GeH2 in a germane discharge: what the uniform-source assumption does to the fraction reaching the film

SOLUTION KEY (35 marks)

Problem and conventions

Germylene, GeH2, is produced between two wide parallel plates a distance L apart. The coordinate x is measured from the mid-plane, so the plates lie at x = ±L/2. The symbols are:

n(x): number density of GeH2
S(x): production rate per unit volume, with mean S̄ over the gap
D: diffusivity of GeH2, uniform
K: first-order gas-phase loss rate, uniform
h: wall loss speed, so that each plate consumes a flux h n taken at that plate
F: fraction of all GeH2 produced that is consumed at the two plates together

The discharge is steady, transport across the gap is by diffusion, and nothing varies along the plates. The gas-phase loss is the insertion GeH2 + GeH4 → Ge2H6 with germane in excess. Any germanium that the digermane later delivers is not counted in F.

Three abbreviations are used throughout:

q = √(D/K),  b = L/(2q),  T = tanh b.

The model has a gap of 2 cm. Its assumed parameters are D = 500 cm²/s, K = 5000 s⁻¹ and h = 100 m/s. They give q = 0.316 cm and b = 3.16.

The assumption under examination is that S has the same value everywhere in the gap. The candidate finds where it enters, derives the first correction when it is dropped, and evaluates that correction.

(a) The uniform source, and where the assumption enters (5 marks)

The steady balance is

D n″ − K n + S(x) = 0.

At x = L/2 the wall condition is −D n′ = h n, and at x = −L/2 it is D n′ = h n.

Put S = S̄. The constant S̄/K then solves the balance, and the even solution is

n = (S̄/K) [1 − A cosh(x/q)].

This is the step at which uniformity enters. With a source that varies in x, the constant S̄/K no longer solves the balance.

The wall condition at x = L/2 gives

(D A/q) sinh b = h (1 − A cosh b),

so

A = 1 / {cosh b [1 + D T/(q h)]}.

The flux into one plate is −D n′ = (D S̄ A/(K q)) sinh b = S̄ q A sinh b. Two plates receive twice this, and the production per unit plate area is S̄ L. Hence

F₀ = (2q/L) T / [1 + D T/(q h)].

For the model, F₀ = 0.272.

Marks: balance and wall conditions 1, solution 1, A 1, F₀ 1, identification of the step 1.

(b) A source of any shape (5 marks)

Define a function p(x) by

D p″ − K p = 0,
D p′ = h (1 − p) at x = L/2,
−D p′ = h (1 − p) at x = −L/2.

Its even solution is p = A cosh(x/q). The wall condition for p is the same equation for A as in part (a), so A has the same value.

Multiply the balance for n by p, multiply the equation for p by n, subtract, and integrate across the gap. The terms in K cancel and

D [p n′ − n p′] (upper limit minus lower limit) + ∫ S p dx = 0.

At the upper limit, D(p n′ − n p′) = −h n p − h n (1 − p) = −h n. The lower limit, subtracted, contributes another −h n with n taken at that plate. Therefore

∫ S p dx = h [n(L/2) + n(−L/2)].

The right side is the total consumption at the plates, so

F = ∫ S p dx / ∫ S dx.

If all production is concentrated at one position, F equals p there. Thus p(x) is the probability that a GeH2 molecule born at x is consumed at a plate. It grows as cosh(x/q) from the mid-plane towards either plate, so F depends on where the molecules are born.

Because p is even, any part of S that is odd in x integrates to zero. A source tilted towards one plate changes the division between the plates but leaves their sum F unchanged. The correction to F comes from the even part of S.

Marks: equations for p 1, integration 2, result 1, parity argument 1.

(c) The first correction (5 marks)

Write the even part of the source as a cosine series with mean S̄:

S = S̄ [1 + Σ aₘ cos(2πm x/L)],  m = 1, 2, 3, …

Two integrations by parts give

∫ cos(2πm x/L) cosh(x/q) dx = (−1)^m · 2q sinh b / [1 + (2πm q/L)²],

taken from −L/2 to L/2. The same integral without the cosine is 2q sinh b. Each harmonic therefore contributes a simple multiple of F₀:

F/F₀ = 1 + Σ (−1)^m aₘ / [1 + (2πm q/L)²].

Keeping the first harmonic gives the first correction:

F₁ = F₀ {1 − a₁ / [1 + (2πq/L)²]}.

Sign: a₁ > 0 means more production at the centre and less at the plates, and this lowers the fraction. A source richer near the plates has a₁ < 0 and raises it.

Wall loss: h has cancelled from the relative correction. It enters p through the factor A, which multiplies every contribution alike.

Diffusion length: for q much smaller than L the bracket in F₁ tends to 1 − a₁. This is the production rate at the plate divided by the mean rate, for a source with this one harmonic. For q much larger than L the correction tends to zero as (L/q)², because diffusion carries molecules across the gap before they react.

Check by direct solution. For S = S̄ [1 + a₁ cos(2πx/L)] the density is

n = (S̄/K) {1 + a₁ cos(2πx/L)/[1 + (2πq/L)²] − A₁ cosh(x/q)}.

The cosine has zero slope at both plates, so the wall condition differs from that of part (a) by the replacement of 1 with 1 − a₁/[1 + (2πq/L)²]. Hence A₁ equals A times this factor. The wall flux is proportional to A₁, and F₁ follows again.

Marks: integral 2, F₁ 2, sign or limit 1.

(d) The source in the discharge (4 marks)

A value of a₁ requires a model of production. Assume that GeH2 is made by electron impact on germane, with a uniform rate coefficient and a uniform germane density. S is then proportional to the electron density nₑ. Assume further that the electrons are lost by ambipolar diffusion with constant diffusivity Dₐ, are produced at a uniform ionisation frequency ν, and have zero density at the plates, with no allowance for sheath thickness. Then

Dₐ nₑ″ + ν nₑ = 0,  nₑ = 0 at x = ±L/2.

The positive solution is proportional to cos(πx/L). The mean of this cosine over the gap is 2/π, so

S = (π/2) S̄ cos(πx/L).

The first coefficient is

a₁ = (2/L) ∫ (π/2) cos(πx/L) cos(2πx/L) dx = 2/3.

The first correction for this source is therefore

F₁/F₀ = 1 − (2/3) / [1 + (2πq/L)²].

Marks: profile 2, normalisation 1, a₁ 1.

(e) What the first correction leaves out (5 marks)

The half-cosine source can also be treated in full. Over the gap,

∫ cos(πx/L) cosh(x/q) dx = 2(π/L) cosh b / [(π/L)² + 1/q²].

Put u = (πq/L)². Inserting the integral in the result of part (b) gives

F = u / {(1 + u) [1 + D T/(q h)]}.

Dividing by F₀ and using u = π²/(4b²),

F/F₀ = (b/T) π²/(π² + 4b²).

The series of part (c) must give the same ratio. The coefficients of the half-cosine are aₘ = 2(−1)^(m+1)/(4m² − 1), so

F/F₀ = 1 − Σ 2 / [(4m² − 1)(1 + 4m²u)].

Every harmonic lowers the fraction. The terms with m ≥ 2 have 1 + 4m²u of at least 1 + 16u, and

Σ 2/(4m² − 1) = Σ [1/(2m − 1) − 1/(2m + 1)] = 1/3 for m ≥ 2.

This bounds what the first correction omits:

0 < (F₁ − F)/F₀ < (1/3)/(1 + 16u).

Two limits show how much of the total reduction the first harmonic carries.

Long-lived GeH2, b → 0: with b/T = 1 + b²/3 + … and π²/(π² + 4b²) = 1 − 4b²/π² + …, the total reduction is b²(12 − π²)/(3π²). The first harmonic gives 2b²/(3π²). Its share is 2/(12 − π²) = 0.939.

Short-lived GeH2, b → ∞: the true ratio F/F₀ tends to 0, while F₁/F₀ tends to 1/3. The share of the first harmonic falls to 2/3, and F₁ is no longer a usable estimate of F.

Marks: closed form 2, bound 2, one limit 1.

(f) Size of the correction in the model discharge (4 marks)

With the data above, (2πq/L)² = 0.987. The results are:

Uniform source: F₀ = 0.272
First correction included: F₁ = 0.181
Complete half-cosine source: F = 0.171

The first correction lowers the predicted fraction by 33.6 % of its uniform-source value. The complete reduction is 37.2 %, of which the first correction supplies 90.2 %. The omitted harmonics amount to 0.0364 in units of F₀, inside the bound of 0.0674 from part (e).

By symmetry each plate receives half of F. A film on one plate thus takes up 8.55 % of the GeH2 produced, against 13.6 % for the uniform source. The gas phase consumes the remaining fraction 1 − F = 0.829.

These values belong to the model with its assumed D, K, h and source shape. The relative correction does not depend on the assumed h, as part (c) showed.

Marks: F₀ and F₁ 2, complete value 1, statement of the relative size 1.

(g) Consequence for the pressure dependence (5 marks)

Raise the pressure by a factor r at fixed temperature and gas composition. Take D ∝ 1/r, and assume a pressure-independent rate coefficient for the insertion, so that K ∝ r. Keep h and the shape of the source fixed. Then q ∝ 1/r, while D/(q h) = √(DK)/h does not change.

For q much smaller than L, T tends to 1 and the two sources give

uniform: F₀ → (2q/L) / [1 + D/(q h)],
half-cosine: F → (π²q²/L²) / [1 + D/(q h)].

The uniform source predicts F₀ ∝ 1/r, whereas the half-cosine source gives F ∝ 1/r². The assumption thus affects the power law as well as the magnitude.

The reason lies near the plates. At a distance s from a plate, with s and q both small compared with L, p is proportional to exp(−s/q). A uniform source weights all depths equally, and the molecules that are deposited were born at a mean depth

∫ s exp(−s/q) ds / ∫ exp(−s/q) ds = q.

The half-cosine source rises in proportion to s, and the mean depth becomes

∫ s² exp(−s/q) ds / ∫ s exp(−s/q) ds = 2q.

In both cases the contributing layer scales with q. In the second case its production rate also falls as the layer thins, which supplies the extra factor of q.

Values for the model, starting from the reference state r = 1:

r = 1: F₀ = 0.272, F₁ = 0.181, F = 0.171
r = 2: F₀ = 0.137, F₁ = 0.0635, F = 0.0502
r = 4: F₀ = 0.0683, F₁ = 0.0254, F = 0.0131

From r = 2 to r = 4 the uniform-source fraction changes by a factor 0.500, and the half-cosine fraction by a factor 0.261. The limiting laws give 1/2 and 1/4. At r = 4 the first correction overestimates F by a factor 1.94, so the closed form of part (e) is required there.

The uniform-source fraction F₀ is compared with the first correction F₁ and the complete half-cosine fraction F as the pressure factor r varies, on logarithmic axes, with L = 2 cm and h = 100 m/s fixed and with D = 500 cm²/s and K = 5000 s⁻¹ at r = 1. The three curves nearly coincide at low pressure. At high pressure F falls more steeply than F₀, while F₁ becomes parallel to F₀ and so misses the change of power law.

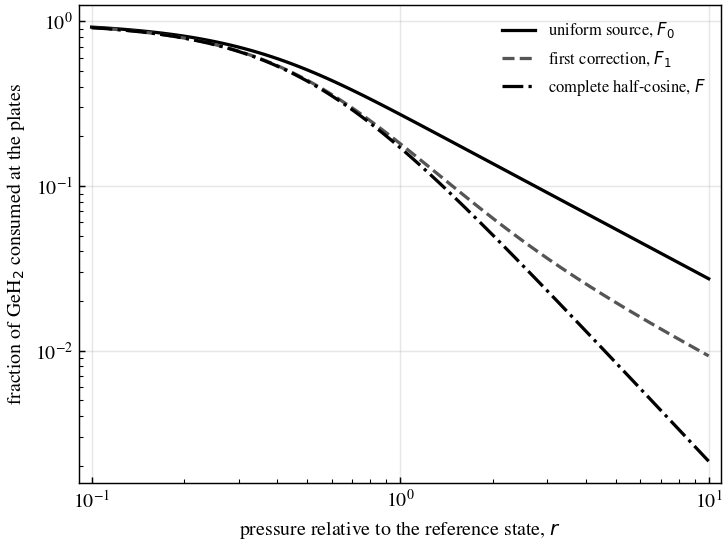

Marks: scaling of q and D/(q h) 1, two limiting laws 2, explanation by depth 1, values 1.

(h) How flat the source must be (2 marks)

Suppose the source contains the first harmonic alone, and F₀ may differ from F by at most 5 % of F₀. Part (c) then requires

|a₁| ≤ (tolerance) × [1 + (2πq/L)²].

For the model at r = 1 this is |a₁| ≤ 0.0993. The half-cosine source has a₁ = 2/3, which exceeds this limit by a factor 6.71, and its further harmonics lower F again. The uniform-source formula therefore does not meet the stated tolerance in this model discharge.

Marks: criterion 1, conclusion 1.